PHONONS ALLOWED IN INDIRECT OPTICAL TRANSITIONS: THE Δ VALLEY OF SILICON

1. Statement and conventions

Crystal: diamond structure, cubic lattice constant a. Sublattice A contains the origin; sublattice B is shifted by τ = (a/4)(1,1,1).

Electron: initial state at the valence top, Γ25′; final state in a conduction valley Δ1 at k₀ = (0,0,κ), 0 < κ < 2π/a. These two level symmetries are premises. The other valleys follow by cubic rotations.

Light: electric-dipole coupling e·p, real unit polarisation vector e, photon wavevector set to zero. Spin is left out.

Labels (Bouckaert–Smoluchowski–Wigner = Mulliken): Γ25′ = T2g, Γ15 = T1u, Γ2′ = A2u, Γ12′ = Eu, Γ25 = T2u. "Allowed" means that symmetry permits a nonzero amplitude.

Result:
• The phonon must occur in Γ25′ ⊗ Γ15 ⊗ Δ1, with the Γ factors restricted to the group of k₀.
• LA, LO, TA and TO are all allowed.
• If the light acts first, a Γ15 intermediate state serves LA, TA and TO; a Γ2′ intermediate state serves LO.

Momentum: the crystal displacement enters through its Fourier amplitude u(k₀). This amplitude contains absorption of a phonon k₀ and emission of a phonon −k₀, so one rule covers both processes.

Operations that keep k₀:
• C₂ about z and the diagonal mirrors σd (for instance x ↔ y) need no fractional shift, up to lattice vectors. They keep each sublattice.
• C₄ about z and the mirrors σv (σx: x → −x; σy: y → −y) are combined with τ. They exchange A and B.

Write the displacement of sublattice j as u_j exp(iκz), with z the actual height of the atom. An operation with shift τ then gives the factor exp(−iκa/4), besides rotating the vectors and exchanging A and B. The final electron state gets the same factor. Its complex conjugate enters the amplitude, so the two factors cancel. What remains is the point group C4v. The states at Γ get no such factor.

2. Route 1: counting with characters

2a. Condition

The amplitude is linear in the valence state, in e, in u(k₀) and in the conjugate of the final state. The number of free constants is the number of times the identity irrep occurs in the product of these four representations. All characters of C4v are real, and Δ1 is the identity irrep. Hence this number is the multiplicity of the phonon irrep in Γ25′ ⊗ Γ15, restricted to C4v.

Characters:

          E   C₂   2C₄   2σv   2σd
Δ1        1    1     1     1     1
Δ1′       1    1     1    −1    −1
Δ2        1    1    −1     1    −1
Δ2′       1    1    −1    −1     1
Δ5        2   −2     0     0     0

2b. Phonons

There are two atoms with three displacements each. An operation that exchanges the sublattices has trace zero. An operation that keeps them has twice the trace of its 3×3 matrix:

u(k₀)     6   −2     0     0     2

Reduction, with class sizes 1, 1, 2, 2, 2 and group order 8:

Δ1:  (6 − 2 + 4)/8 = 1
Δ1′: (6 − 2 − 4)/8 = 0
Δ2:  (6 − 2 − 4)/8 = 0
Δ2′: (6 − 2 + 4)/8 = 1
Δ5:  (12 + 4)/8 = 2

So u(k₀) = Δ1 + Δ2′ + 2Δ5.

Names: for κ → 0 the acoustic modes are uniform translations. They transform as a vector, with characters 3, −1, 1, 1, 1 = Δ1 + Δ5. The optical modes take the rest, Δ2′ + Δ5. The transverse modes form the pairs Δ5. Therefore LA = Δ1 and LO = Δ2′; of the two Δ5 branches the lower is called TA and the upper TO.

2c. Electron and light

Γ25′      3   −1    −1    −1     1
Γ15       3   −1     1     1     1
product   9    1    −1    −1     1

Reduction:

Δ1:  (9 + 1 − 2 − 2 + 2)/8 = 1
Δ1′: (9 + 1 − 2 + 2 − 2)/8 = 1
Δ2:  (9 + 1 + 2 − 2 − 2)/8 = 1
Δ2′: (9 + 1 + 2 + 2 + 2)/8 = 2
Δ5:  (18 − 2)/8 = 2

Every phonon irrep of section 2b occurs. LA has one free constant, LO has two, TA has two and TO has two. All branches are allowed.

2d. Intermediate states at Γ

Let the light act first. The electron is then still at Γ, in a state whose irrep occurs in Γ25′ ⊗ Γ15. This product is odd under inversion, so the rotations suffice to reduce it:

          E   8C₃   3C₂   6C₄   6C₂′
Γ25′      3    0    −1    −1     1
Γ15       3    0    −1     1    −1
product   9    0     1    −1    −1

The odd irreps have these characters on the rotations:

Γ1′       1    1     1     1     1
Γ2′       1    1     1    −1    −1
Γ12′      2   −1     2     0     0
Γ15       3    0    −1     1    −1
Γ25       3    0    −1    −1     1

Orthogonality gives Γ25′ ⊗ Γ15 = Γ2′ + Γ12′ + Γ15 + Γ25. Restriction to C4v then gives the phonon that leads on to Δ1:

Γ2′  → Δ2′           LO
Γ12′ → Δ1′ + Δ2′     LO
Γ15  → Δ1 + Δ5       LA, TA, TO
Γ25  → Δ2 + Δ5       TA, TO

The multiplicities add up to those of section 2c. A Γ15 state cannot serve LO, because Δ2′ is missing from its restriction.

2e. Polarisation

For e along the valley axis the light transforms as Δ1. The product is then Δ2′ + Δ5: LO, TA and TO remain, LA drops out.
For e across the axis the light transforms as Δ5. The product is Δ5 ⊗ (Δ2′ + Δ5) = Δ1 + Δ1′ + Δ2 + Δ2′ + Δ5: all branches remain.

3. Route 2: building the second-order amplitude

No characters are used here. Mirror signs select the matrix elements that may be nonzero, other symmetry operations relate them, and the amplitude is written out.

3a. Displacement coordinates

Put s = u_A + u_B and d = u_A − u_B. The mirror σx reverses x components and exchanges the sublattices, which adds a minus sign for d. The same holds for σy with y. Signs under (σx, σy):

s_z: (+,+)          d_z: (−,−)
s_x: (−,+)          d_y: (−,+)
s_y: (+,−)          d_x: (+,−)

The dynamical matrix cannot mix different sign pairs. Hence:
• s_z is a mode by itself. For κ → 0 it is a uniform translation: LA.
• d_z is a mode by itself: LO.
• s_x and d_y mix and give two modes, the lower TA and the upper TO. The mirror x ↔ y carries them into their partners made of s_y and d_x.

Let one mode of a transverse branch have s_x = c_s and d_y = c_d. Its partner has s_y = c_s and d_x = c_d.

3b. Light vertex

Write the valence state as v₁|yz⟩ + v₂|zx⟩ + v₃|xy⟩, where the names give the behaviour under the cubic operations. Take two odd intermediate levels: Γ15 with states |x⟩, |y⟩, |z⟩, and Γ2′ with state |xyz⟩.

A matrix element of p survives if each of x, y, z occurs an even number of times in it. Cubic operations make the surviving elements of each level equal. With constants P and P′:

⟨x|e·p|v⟩ = P (v₂e_z + v₃e_y)
⟨y|e·p|v⟩ = P (v₁e_z + v₃e_x)
⟨z|e·p|v⟩ = P (v₁e_y + v₂e_x)
⟨xyz|e·p|v⟩ = P′ (v₁e_x + v₂e_y + v₃e_z)

3c. Phonon vertex

The final state |c⟩ is even under all mirrors of C4v once the common factor is removed. The displacement must therefore carry the same mirror signs as the intermediate state:

⟨c|H_ph|z⟩ = D_L s_z
⟨c|H_ph|x⟩ = D_s s_x + D_d d_y
⟨c|H_ph|y⟩ = D_s s_y + D_d d_x
⟨c|H_ph|xyz⟩ = D′ d_z

The mirror x ↔ y makes the constants in the second and third lines equal.

3d. Amplitude

Second-order perturbation theory, light first, gives each intermediate level m the denominator E_v + ħω − E_m. Leave out the common prefactor of the light field.

Via Γ15:
M₁₅ = P/(E_v + ħω − E₁₅) × [ D_L s_z (v₁e_y + v₂e_x)
      + (D_s s_x + D_d d_y)(v₂e_z + v₃e_y)
      + (D_s s_y + D_d d_x)(v₁e_z + v₃e_x) ]

Via Γ2′:
M₂ = P′D′/(E_v + ħω − E₂) × d_z (v₁e_x + v₂e_y + v₃e_z)

M₁₅ contains s_z (LA) and all transverse coordinates (TA, TO), and it lacks d_z. M₂ contains d_z (LO). Every branch has a path.

3e. Can the other paths cancel these terms for reasons of symmetry?

Add to the electron Hamiltonian a term λ times the projector on the chosen intermediate level, with the two interaction operators held fixed. This term respects the full crystal symmetry. It shifts E_m and thereby changes the contribution of this level, while the other contributions stay as they are. A sum that vanishes at one λ is thus nonzero at another. Symmetry cannot enforce the cancellation, so LA, LO, TA and TO are allowed.

3f. Polarisation

For e along z and an LA phonon, the factors e_z, s_z and |c⟩ are even under σx and σy. Each of the valence states yz, zx, xy is odd under at least one of these mirrors. The amplitude vanishes on every path, in agreement with section 2e.

For the paths of section 3d, sum the squared amplitude over three orthonormal valence states, and over both partners of a transverse branch. With D_T = D_s c_s + D_d c_d for that branch:

LA:                 |P D_L|² (1 − e_z²)
TA or TO:           |P D_T|² (1 + e_z²)
LO:                 |P′D′|²

Each line is to be divided by its squared denominator and multiplied by the squared mode amplitude. Summed over the three valley axes, the angular factors become 2, 4 and 3. The direction of e drops out for equally weighted valleys.

The plot below shows the angular factors of a single valley for the paths of section 3d, against the angle between e and the valley axis; the constants, denominators and mode amplitudes are left out. With e along the axis the LA factor vanishes and the transverse factor reaches its maximum of 2, while the LO factor stays at 1 for every direction. With e across the axis all three factors equal 1.

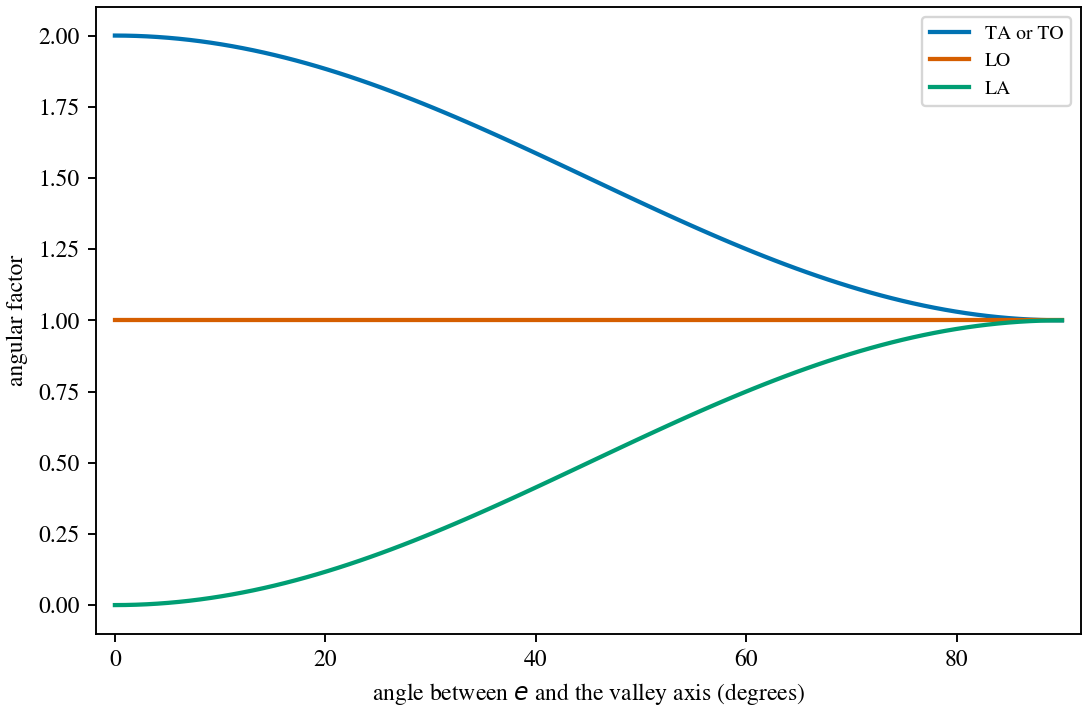

4. Consequence: absorption onsets

At nonzero temperature, each allowed branch of energy ħΩ gives two onsets, for free electron–hole pairs at the band edges:

phonon emitted:   ħω = E_g + ħΩ
phonon absorbed:  ħω = E_g − ħΩ

Take the compiled silicon gap E_g = 1.12 eV at 300 K (Wing 2021). The phonon energies at k₀ are assumed, so the onsets belong to this model:

branch   ħΩ (meV, assumed)   absorbed (eV)   emitted (eV)
TA       20                  1.100           1.140
LA       45                  1.075           1.165
LO       55                  1.065           1.175
TO       60                  1.060           1.180

For light polarised along the axis of a valley, the LA amplitude of that valley vanishes for the states exactly at the band edges.

5. What each route assumes

Both routes:
• perfect diamond lattice and harmonic phonons;
• initial level Γ25′, final level Δ1, k₀ inside the zone on the Δ line;
• dipole coupling with zero photon wavevector;
• one phonon, first order in the displacement and first order in the light field;
• no spin and no spin–orbit coupling.

Route 1:
• the full set of irreps of C4v and, for section 2d, of the odd irreps of the cubic group;
• no choice of intermediate levels for the total count, and no energy denominators;
• it yields the number of free constants, not their values.

Route 2:
• empty intermediate levels Γ15 and Γ2′ at Γ, with nonzero denominators;
• nonzero constants P, P′, D_L, D′ and, for each transverse branch, D_T;
• it yields the polarisation factors of the chosen paths, not the number of constants of all paths together.